# Constrained search over determinants with a partial interaction

A generalised Kohn–Sham scheme splits the energy into a part evaluated with a Slater determinant and a remainder that is a functional of the density. The first derivation below is **wrong**: it takes the remainder into the search over determinants and lets it vary there. The two-electron ions expose the error, and the mended derivation identifies the term that was lost.

## Premises and notation

Hartree atomic units are used. The $N$ electrons are nonrelativistic and have the Hamiltonian

$$\hat H=\hat T+\hat V_{ee}+\sum_{i=1}^N v(\mathbf r_i),$$

where $\hat T$ is the kinetic energy and $\hat V_{ee}$ the Coulomb repulsion. We assume that $\hat H$ has a ground state, of energy $E_0$. The admitted densities $n$ are non-negative, integrate to $N$ and have a square-integrable $\nabla\sqrt n$. The letter $\Psi$ denotes a normalised antisymmetric wavefunction and $\Phi$ a normalised Slater determinant. The notation $\Psi\to n$ means that $\Psi$ has the density $n$, and $\langle\hat A\rangle_\Psi=\langle\Psi|\hat A|\Psi\rangle$.

By the Harriman–Lieb construction, every admitted density is produced by some determinant, and for even $N$ by a closed-shell determinant. The general arguments below hold for the class of all determinants and, for even $N$, for the closed-shell class, provided that one class is kept throughout. All minima that are written down are assumed to be attained.

Levy's constrained search gives

$$F[n]=\min_{\Psi\to n}\langle\hat T+\hat V_{ee}\rangle_\Psi,\qquad E_0=\min_n\Big\{F[n]+\int v\,n\,d^3r\Big\},\tag{1}$$

and the minimising densities are the ground-state densities. For a fixed fraction $0\le a\le1$ of the interaction, define a second search and its remainder:

$$F_a[n]=\min_{\Phi\to n}\langle\hat T+a\hat V_{ee}\rangle_\Phi,\qquad R_a[n]=F[n]-F_a[n].\tag{2}$$

The aim is to express $E_0$ as a single minimum over determinants.

Coulomb integrals are written as

$$D(\rho,\rho')=\iint\frac{\rho(\mathbf r)\rho'(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

so that the Hartree energy is $U[n]=\tfrac12D(n,n)$. The Fourier transform of the Coulomb kernel is positive, and hence $D(\rho,\rho)\ge0$ for real $\rho$ of either sign.

The example is the two-electron ion with a fixed point nucleus of charge $Z\ge3$, for which $v=-Z/r$ and the one-electron Hamiltonian is $\hat h=-\tfrac12\nabla^2-Z/r$. The ion Li⁺ has $Z=3$. For this series we take the closed-shell class, in which one spatial orbital $\varphi$ holds both electrons.

## The wrong attempt

**The argument of this section contains a faulty line, and its conclusion about $E_0$ is false.**

Insert $F=F_a+R_a$ into (1):

$$E_0=\min_n\Big\{\min_{\Phi\to n}\langle\hat T+a\hat V_{ee}\rangle_\Phi+R_a[n]+\int v\,n\,d^3r\Big\}.\tag{W1}$$

The remainder is an expectation value of $\hat T+\hat V_{ee}$ minus one of $\hat T+a\hat V_{ee}$, both at the density $n$. The inner search runs over states of that same density. The attempt therefore puts the remainder inside the inner search and lets the trial determinant supply both expectation values:

$$\min_{\Phi\to n}\langle\hat T+a\hat V_{ee}\rangle_\Phi+R_a[n]\overset{?}{=}\min_{\Phi\to n}\Big\{\langle\hat T+a\hat V_{ee}\rangle_\Phi+(1-a)\langle\hat V_{ee}\rangle_\Phi\Big\}.\tag{W2}$$

The two fractions of the interaction add up to the whole. A search over densities followed by a search over the determinants of each density covers the whole class of determinants, so

$$E_0\overset{?}{=}\min_\Phi\langle\hat H\rangle_\Phi\equiv E_{\rm HF}\qquad\text{for every }a.\tag{W3}$$

The attempt thus claims that the Hartree–Fock minimum is the ground-state energy.

### The value claimed for the two-electron ions

For a doubly occupied orbital,

$$\langle\hat H\rangle_\Phi=2\langle\varphi|\hat h|\varphi\rangle+D(|\varphi|^2,|\varphi|^2).\tag{3}$$

We enclose the minimum of (3) between two bounds, so that a later disagreement cannot be blamed on a poor orbital. For the upper bound take the normalised trial orbital

$$u(r)\propto Z e^{-\alpha r}+2b\,e^{-\beta r},\qquad \alpha=Z-b,\quad\beta=\tfrac32Z,$$

with a parameter $0<b<Z$. Its square is a sum of three normalised exponential densities,

$$u^2=\sum_{k=1}^3q_k\frac{g_k^3}{8\pi}e^{-g_kr},\qquad (g_1,g_2,g_3)=(2\alpha,\ \alpha+\beta,\ 2\beta).$$

The weights $q_k$ sum to one and are proportional to $Z^2/g_1^3$, $4Zb/g_2^3$ and $4b^2/g_3^3$. Radial integration gives the one-electron energy, the electrostatic potential $W$ of $u^2$, and the repulsion $J=D(u^2,u^2)$:

$$\langle u|\hat h|u\rangle=\tfrac12\big(\alpha^2q_1+\alpha\beta q_2+\beta^2q_3\big)-\tfrac Z2\sum_kq_kg_k,$$

$$W(r)=\frac1r\sum_kq_k\Big[1-\big(1+\tfrac12g_kr\big)e^{-g_kr}\Big],$$

$$J=\sum_{k,l}q_kq_l\,\frac{g_kg_l\,(g_k^2+3g_kg_l+g_l^2)}{2(g_k+g_l)^3}.$$

The upper bound is $E_+=2\langle u|\hat h|u\rangle+J$, with $b$ chosen to minimise it.

For the lower bound let $\rho=|\varphi|^2$ belong to an arbitrary normalised orbital. From $D(\rho-u^2,\rho-u^2)\ge0$ it follows that $D(\rho,\rho)\ge2\int W\rho\,d^3r-J$. Expression (3) is therefore at least $2\varepsilon_{\min}-J$, where $\varepsilon_{\min}$ is the lowest eigenvalue of $\hat f=\hat h+W$.

Since $W\ge0$, the min–max principle places the rest of the spectrum of $\hat f$ at or above the second hydrogenic level, $-Z^2/8$. Define the mean and variance

$$\bar\varepsilon=\langle u|\hat f|u\rangle,\qquad\sigma^2=\|(\hat f-\bar\varepsilon)u\|^2.$$

If $\bar\varepsilon<-Z^2/8$, Temple's inequality gives $\varepsilon_{\min}\ge\bar\varepsilon-\sigma^2/(-Z^2/8-\bar\varepsilon)$. With $2\bar\varepsilon-J=E_+$ this yields

$$E_-\le E_{\rm HF}\le E_+,\qquad E_-=E_+-\frac{2\sigma^2}{-Z^2/8-\bar\varepsilon}.\tag{4}$$

For Li⁺ the best parameter is $b$ = 0.556. The mean $\bar\varepsilon$ is -2.7923 hartree, which is below $-9/8$ as required, and the variance is 3.5 × 10⁻⁴ hartree². The attempt arrives at the following answer.

> **Wrong answer.** The ground-state energy of Li⁺ lies between -7.2368 and -7.2364 hartree.

## The symptom

The disappearance of $a$ from (W3) gives no warning, because the true $E_0$ is also independent of $a$. The warning comes at $a=1$, where the remainder in (W2) vanishes for every density. The attempt then asserts that restricting Levy's search to determinants costs no energy. The variational principle can test this, since no wavefunction may have an energy below $E_0$.

Use the Hylleraas coordinates $s=r_1+r_2$, $t=r_1-r_2$ and $w=|\mathbf r_1-\mathbf r_2|$. Let $\psi(s,t,w)$ be real and even in $t$, and multiply it by the singlet spin function. Its energy is $\mathcal H/\mathcal N$, where, with subscripts denoting partial derivatives and a common constant dropped,

$$\mathcal N=\int d\tau\;w(s^2-t^2)\,\psi^2,$$

$$\begin{aligned}\mathcal H=\int d\tau\,\Big\{&w(s^2-t^2)\big(\psi_s^2+\psi_t^2+\psi_w^2\big)\\&+2\psi_w\big[s(w^2-t^2)\psi_s+t(s^2-w^2)\psi_t\big]\\&+\big(s^2-t^2-4Zsw\big)\psi^2\Big\}.\end{aligned}\tag{5}$$

Here $\int d\tau=\int_0^\infty ds\int_0^sdw\int_0^wdt$. When $\psi$ is a polynomial times $e^{-Zs}$, each term has the form

$$\int d\tau\;e^{-2Zs}s^At^Bw^C=\frac{(A+B+C+2)!}{(B+1)(B+C+2)\,(2Z)^{A+B+C+3}}.\tag{6}$$

Choose $\psi=e^{-Zs}(1+w/2)$, whose second factor raises the amplitude when the electrons are far apart. Equations (5) and (6) give

$$(2Z)^6\mathcal N=32+\frac{70}{Z}+\frac{48}{Z^2},\qquad(2Z)^6\big(\mathcal H+Z^2\mathcal N\big)=20Z+40+\frac{35}{2Z},$$

and therefore

$$E_\psi=-Z^2+\frac{5Z\,(8Z^2+16Z+7)}{4\,(16Z^2+35Z+24)}.\tag{7}$$

For Li⁺ this is -7.2555 hartree. It lies 0.019 hartree **below** the lower end of the interval claimed for the ground-state energy. A trial function with no adjustable parameter has undercut the supposed ground state, so (W3) is false.

Admitting open-shell determinants does not rescue the claim. By the Perron–Frobenius theorem for Schrödinger operators, the two-electron ground state is a nondegenerate singlet with a positive spatial function. A determinant of energy $E_0$ would have to be this state, and a two-electron determinant that is a singlet has the spatial form $\varphi(\mathbf r_1)\varphi(\mathbf r_2)$. The Schrödinger equation would then require

$$e(\mathbf r_1)+e(\mathbf r_2)+\frac1{|\mathbf r_1-\mathbf r_2|}=E_0,\qquad e=\frac{\hat h\varphi}{\varphi}.$$

At fixed $\mathbf r_2$ this makes $e(\mathbf r_1)+1/|\mathbf r_1-\mathbf r_2|$ constant in $\mathbf r_1$, which cannot hold for two different positions $\mathbf r_2$. Every determinant therefore has $\langle\hat H\rangle_\Phi>E_0$.

## The faulty line

Line (W1) is a rearrangement of definitions, and (W3) follows from (W1) and (W2). The fault is in **(W2)**.

By (2), $R_a[n]$ is the difference between two searches that have already been completed. One ran over all antisymmetric wavefunctions and the other over determinants. Once $n$ is fixed, $R_a[n]$ is a fixed number. It may be written under the inner minimum sign as that number, because adding a constant commutes with minimisation:

$$\min_{\Phi\to n}\langle\hat T+a\hat V_{ee}\rangle_\Phi+R_a[n]=\min_{\Phi\to n}\Big\{\langle\hat T+a\hat V_{ee}\rangle_\Phi+R_a[n]\Big\}.\tag{8}$$

Line (W2) instead made the remainder take part in the search, by evaluating it afresh on each trial determinant. This replaces the wavefunction that minimises $F[n]$ by $\Phi$. The kinetic energies of two different states are then cancelled against each other, and the repulsion in the minimising wavefunction is replaced by that in a determinant.

The discrepancy can be named. The left side of (W2) is $F[n]$, and its right side is $F_1[n]$ whatever the value of $a$. Their difference is

$$F[n]-F_1[n]=R_1[n]\le0,\tag{9}$$

where the sign follows because determinants form a subset of the wavefunctions searched in (1). The slip discards $R_1[n]$ for every $a$, so no choice of the fraction can repair it.

## The mended derivation

Insert (8) into (W1). Within the inner search every determinant has the density $n_\Phi=n$, so both $R_a[n]$ and $\int vn\,d^3r$ may be written in terms of $n_\Phi$. The two searches now merge into one:

$$\boxed{E_0=\min_\Phi G_a[\Phi],\qquad G_a[\Phi]=\langle\hat T+a\hat V_{ee}\rangle_\Phi+R_a[n_\Phi]+\int v\,n_\Phi\,d^3r.}\tag{10}$$

The remainder depends on $\Phi$ through $n_\Phi$ alone. It affects which density is selected, but it cannot distinguish between two determinants of the same density.

To find the minimisers, use (2) to write

$$G_a[\Phi]-E_0=\Big\{\langle\hat T+a\hat V_{ee}\rangle_\Phi-F_a[n_\Phi]\Big\}+\Big\{F[n_\Phi]+\int v\,n_\Phi\,d^3r-E_0\Big\}.$$

The first brace is non-negative by (2), and it vanishes when $\Phi$ wins the inner search at its own density. The second is non-negative by (1), and it vanishes when $n_\Phi$ is a ground-state density. Both vanish for the determinant that attains $F_a[n_0]$ at a ground-state density $n_0$. Conversely, any minimiser of $G_a$ must make both vanish.

Equation (10) is thus exact in energy and in density for each $a$, under the premise that the ground-state density is represented by a determinant attaining the inner minimum. There is no conflict with $\langle\hat H\rangle_\Phi>E_0$, because $G_a[\Phi]$ is not the expectation value of $\hat H$.

### Orbital equations

Let $\Phi$ consist of orthonormal spin orbitals $\phi_i(x)$, with $x$ denoting position and spin. Then $\langle\hat V_{ee}\rangle_\Phi=U[n_\Phi]+E_x[\Phi]$, where

$$E_x[\Phi]=\tfrac12\sum_i\langle\phi_i|\hat v_x|\phi_i\rangle,\qquad(\hat v_x\phi)(x)=-\sum_j\phi_j(x)\int\frac{\phi_j^*(x')\,\phi(x')}{|\mathbf r-\mathbf r'|}\,dx'.$$

Assume in addition that $R_a$ has a functional derivative at $n_0$. Vary (10) under the orthonormality constraints, and diagonalise the matrix of Lagrange multipliers by a unitary mixing of the occupied orbitals. The result is the generalised Kohn–Sham equation

$$\Big[-\tfrac12\nabla^2+v+a\,v_H+a\,\hat v_x+\frac{\delta R_a}{\delta n(\mathbf r)}\Big]\phi_i=\varepsilon_i\phi_i,\tag{11}$$

with the Hartree potential $v_H=\delta U/\delta n$. Because the remainder is a density functional, it contributes a multiplicative potential, and the nonlocal exchange operator carries the weight $a$. The remainder of (W2) would have supplied a further $(1-a)(v_H+\hat v_x)$ and turned (11) into the Hartree–Fock equation.

Defining $Q_a=R_a-(1-a)U$ puts the energy in the form of a global hybrid:

$$G_a[\Phi]=\langle\hat T\rangle_\Phi+\int v\,n_\Phi\,d^3r+U[n_\Phi]+aE_x[\Phi]+Q_a[n_\Phi].$$

At $a=0$, $F_0$ is the non-interacting kinetic energy $T_s$, and $Q_0=F-T_s-U$ is the exchange-correlation energy. Equation (11) is then the Kohn–Sham equation. At $a=1$ it contains the full Hartree–Fock operator together with the local potential $\delta R_1/\delta n$. This is the Hartree–Fock–Kohn–Sham scheme, in which $Q_1=R_1$ is the correlation energy.

### The two-electron remainder

A doubly occupied orbital of density $n$ has the form $\varphi=\sqrt{n/2}\,e^{i\theta}$, for which

$$\langle\hat T\rangle_\Phi=T_W[n]+\tfrac12\int n\,|\nabla\theta|^2d^3r,\qquad T_W[n]=\frac18\int\frac{|\nabla n|^2}{n}\,d^3r.$$

The repulsion is $D(n/2,n/2)=\tfrac12U[n]$, independent of the phase. The inner search therefore selects a constant phase for every $a$, and

$$F_a=T_W+\tfrac a2U,\qquad R_a=\tfrac{1-a}{2}U+E_c,\qquad E_c\equiv R_1=F-T_W-\tfrac12U.\tag{12}$$

The attempt kept $\tfrac12(1-a)U$ and lost $E_c$.

On the occupied orbital, $\hat v_x\varphi=-\tfrac12v_H\varphi$. The determinant contributes $\tfrac a2v_H$ to (11), while the remainder contributes $\tfrac{1-a}2v_H+\delta E_c/\delta n$. Their sum gives

$$\Big[\hat h+\tfrac12v_H+\frac{\delta E_c}{\delta n}\Big]\varphi=\varepsilon\varphi.$$

For these ions all fractions $a$ thus share the occupied orbital $\varphi=\sqrt{n_0/2}$ and the energy $E_0$.

## The size of the error

Let $\Delta=E_{\rm HF}-E_0$. The functional $F_1[n]+\int vn\,d^3r$ has the minimum $E_{\rm HF}$, reached at a density $n_{\rm HF}$. Adding $E_c[n]$ turns it into the functional of (1), with the minimum $E_0$ at $n_0$. Using each minimiser as a trial density for the other functional gives $E_0\le E_{\rm HF}+E_c[n_{\rm HF}]$ and $E_{\rm HF}\le E_0-E_c[n_0]$, that is,

$$-E_c[n_{\rm HF}]\le\Delta\le-E_c[n_0].\tag{13}$$

A numerical lower bound on $\Delta$ follows from $E_-$ and any variational upper bound on $E_0$. To improve on (7), expand $\psi$ in the 18 functions

$$e^{-Zs}s^l\,t^{2m}\,w^k,\qquad l,k\in\{0,1,2\},\quad m\in\{0,1\}.$$

Equations (5) and (6) supply the Hamiltonian and overlap matrices. The lowest root $E_{18}$ of the generalised eigenvalue problem satisfies $E_0\le E_{18}$, so

$$\Delta\ge\Delta_{\min}=E_--E_{18}.\tag{14}$$

All these energies are negative, and therefore also $\Delta/|E_0|\ge\Delta_{\min}/|E_{18}|$. The table lists energies in hartree. The condition $\bar\varepsilon<-Z^2/8$ for (4) is met in every row.

| Ion | $Z$ | $b$ | $E_-$ | $E_+$ | $E_{18}$ | $\Delta_{\min}$ | $\Delta_{\min}/\lvert E_{18}\rvert$ in % |
|---|---|---|---|---|---|---|---|
| Li⁺ | 3 | 0.556 | -7.2368 | -7.2364 | -7.2799 | 0.0431 | 0.59 |
| Be²⁺ | 4 | 0.575 | -13.6117 | -13.6113 | -13.6555 | 0.0439 | 0.32 |
| O⁶⁺ | 8 | 0.604 | -59.1115 | -59.1111 | -59.1565 | 0.0450 | 0.076 |
| Si¹²⁺ | 14 | 0.618 | -187.3615 | -187.3610 | -187.4070 | 0.0455 | 0.024 |

For Li⁺ the attempt is too high by at least 0.0431 hartree, or 1.17 eV, for every value of $a$. The width of the interval (4) is 0.97 % of this amount, so the choice of trial orbital does not account for the gap. By (13), the true remainder $R_1[n_0]$ is negative with a magnitude of at least 0.0431 hartree, where (W2) put zero.

The one-electron ion has the energy $-Z^2/2$, so the whole error passes into the ionisation energy $-Z^2/2-E_0$. For Li⁺ the attempt gives at most 74.47 eV, whereas the ionisation energy of the stated Hamiltonian is at least 75.64 eV.

From $Z$ = 3 to $Z$ = 14 the magnitude of $E_{18}$ grows by a factor of 25.7, while $\Delta_{\min}$ changes by a factor of 1.06. The bound on the relative error falls along the series, but in each of the four ions the discarded remainder leaves the total energy too high by more than 1 eV.

The shifted energy $E+Z^2-5Z/8$, from which the common growth with nuclear charge has been removed, is plotted against $Z$, with $E_-$ and $E_{18}$ as points for the four ions and $E_\psi$ of (7) as a curve. For each ion even the parameter-free $E_\psi$ lies below $E_-$, the lowest ground-state energy that the attempt allows. The vertical gap between the two sets of points is $\Delta_{\min}$, which stays nearly constant, going from 0.0431 hartree for Li⁺ to 0.0455 hartree for Si¹²⁺.

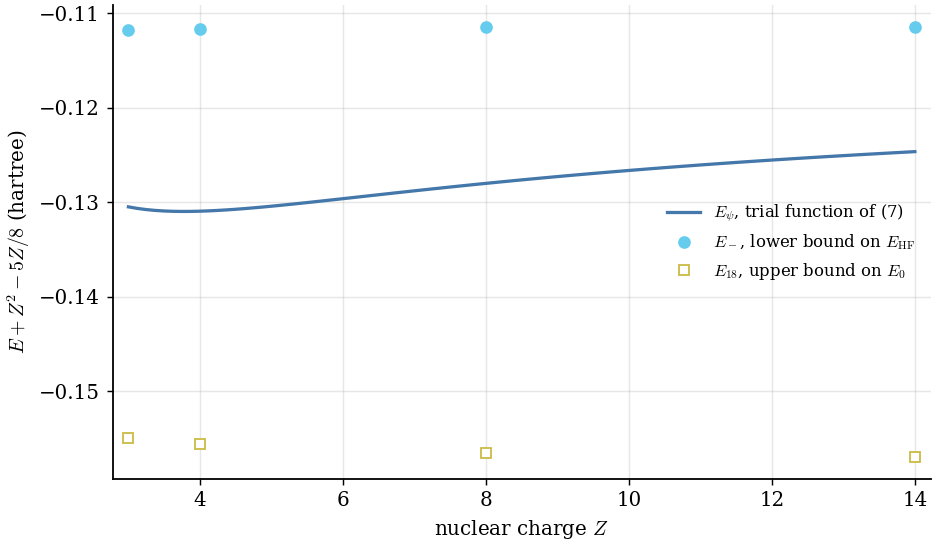

